\section*{Mobile ion dose from a triangular voltage sweep: the missing baseline}

A film of thickness $d$ and constant permittivity $\varepsilon$ lies between planar metal electrodes of area $A$, so $C=\varepsilon A/d$. The electrode at $x=0$ is grounded. The one at $x=d$ is swept from $V_1$ to $V_2$ at a constant rate $r=dV/dt>0$, and $I$ is the current flowing into it. The film holds $N$ mobile ions per unit area, each with elementary charge $+q$, totalling $Q_m=qAN$. The electrodes block ions, and no electrons leak through. We take the sweep to be hot and slow enough for complete transfer: all ions start at $x=d$ and finish at $x=0$.

Our example is Li$^+$ in a model phosphorus-free silica film with an assumed relative permittivity of $4$ and an assumed dose $N=1.00 \times 10^{11}\,\mathrm{cm^{-2}}$. Take $d=100$~nm, $A=0.1\,\mathrm{mm^2}$, $r=0.05$~V/s and a window of $\pm 2$~V.

\subsection*{A wrong attempt}

The following argument is wrong. ``Moving ions carry current, so the collected charge is the ionic charge:
\begin{equation}
Q_m=\int I\,dt \qquad \text{(wrong)}.
\label{eq:wrong}
\end{equation}
With $dt=dV/r$, the dose is
\begin{equation}
N_{\mathrm{raw}}=\frac{1}{qA}\int_{V_1}^{V_2}\frac{I}{r}\,dV.\text{''}
\label{eq:raw}
\end{equation}
The example collects $158$~pC, giving the wrong answer $N_{\mathrm{raw}}=9.84 \times 10^{11}\,\mathrm{cm^{-2}}$.

\subsection*{The symptom}

Widen the window to $\pm 4$~V. No additional ions cross, yet the apparent dose rises to $1.87 \times 10^{12}\,\mathrm{cm^{-2}}$. Even an ion-free capacitor, drawing $I=rC$, reports $8.84 \times 10^{11}\,\mathrm{cm^{-2}}$ in the original window.

\subsection*{The faulty line}

Equation~(\ref{eq:wrong}) counts the current that charges the capacitor as ion motion. The ionic peak stands on a displacement baseline $rC$, here $1.77$~pA with $C=35.4$~pF.

\subsection*{The mended derivation}

Let $n(x)$ be the ion concentration and $\bar x=N^{-1}\int_0^d xn\,dx$ its centroid. Fixed charge and a constant contact potential add a constant to the electrode charge and drop out of the current, so we omit them. The potential obeys $\varepsilon\phi''=-qn$, with $\phi(0)=0$ and $\phi(d)=V$. Multiplying by $x$ and integrating by parts gives
\begin{equation}
\varepsilon\left[d\,\phi'(d)-V\right]=-qN\bar x.
\end{equation}
By Gauss's law, the swept electrode carries
\begin{equation}
Q=\varepsilon A\,\phi'(d)=CV-Q_m\frac{\bar x}{d}.
\end{equation}
Since $I=dQ/dt=r\,dQ/dV$,
\begin{equation}
\frac{I}{r}-C=-Q_m\frac{d}{dV}\left(\frac{\bar x}{d}\right).
\end{equation}
Integrating across the window gives
\begin{equation}
\int_{V_1}^{V_2}\left(\frac{I}{r}-C\right)dV
=Q_m\,\frac{\bar x(V_1)-\bar x(V_2)}{d}.
\end{equation}
Complete transfer means $\bar x(V_1)=d$ and $\bar x(V_2)=0$, hence
\begin{equation}
\boxed{\int_{V_1}^{V_2}\left(\frac{I}{r}-C\right)dV=Q_m=qAN.}
\label{eq:right}
\end{equation}
The integral depends on the centroid's end points and not on its path, so the result holds whatever the shape of the peak.

Subtracting $C$ in Eq.~(\ref{eq:right}) keeps only the area above the baseline $rC=1.77$~pA, as the plot shows for the model film swept at $r=0.05$~V/s with two illustrative peak shapes, chosen rather than derived. Both peaks enclose the same area above the baseline, $rQ_m$ with $Q_m=16.0$~pC. The raw integral also counts the much larger rectangle between the baseline and zero current.

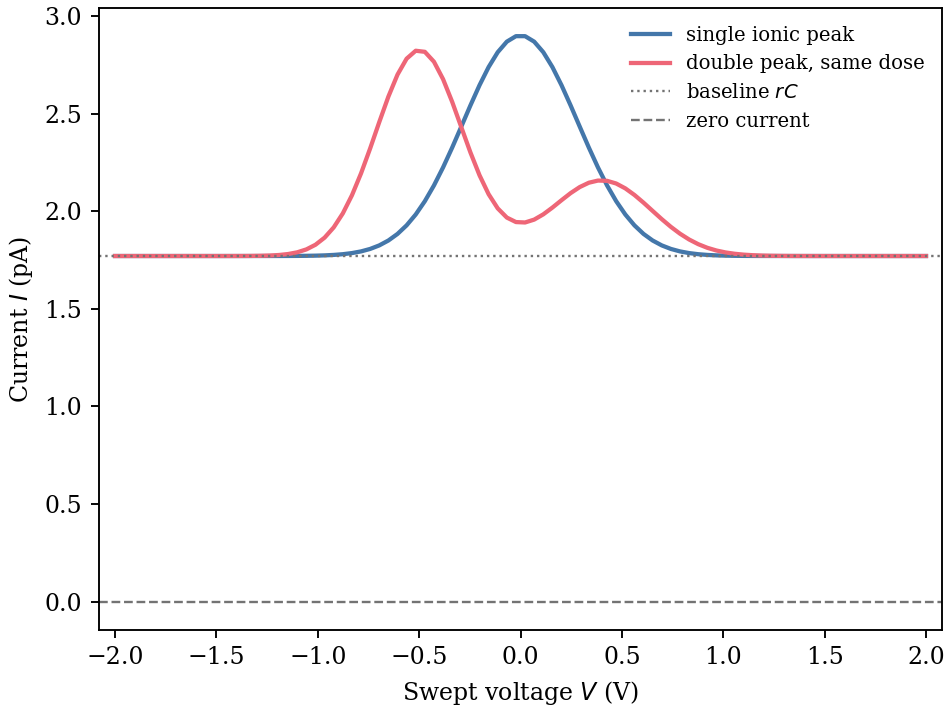

\subsection*{The size of the error}

With $\Delta V=V_2-V_1$, Eqs.~(\ref{eq:raw}) and (\ref{eq:right}) give
\begin{equation}
N_{\mathrm{raw}}-N=\frac{C\,\Delta V}{qA}=\frac{\varepsilon\,\Delta V}{qd}.
\end{equation}
The excess contains neither $r$ nor $A$, so changing the sweep rate or capacitor area does not expose it. In the model film it amounts to $2.21 \times 10^{11}\,\mathrm{cm^{-2}}$ per volt of window.

Of the $158$~pC collected, $142$~pC is baseline. The remaining $16.0$~pC returns the dose $N=1.00 \times 10^{11}\,\mathrm{cm^{-2}}$. The raw integral gives $9.84$ times this value.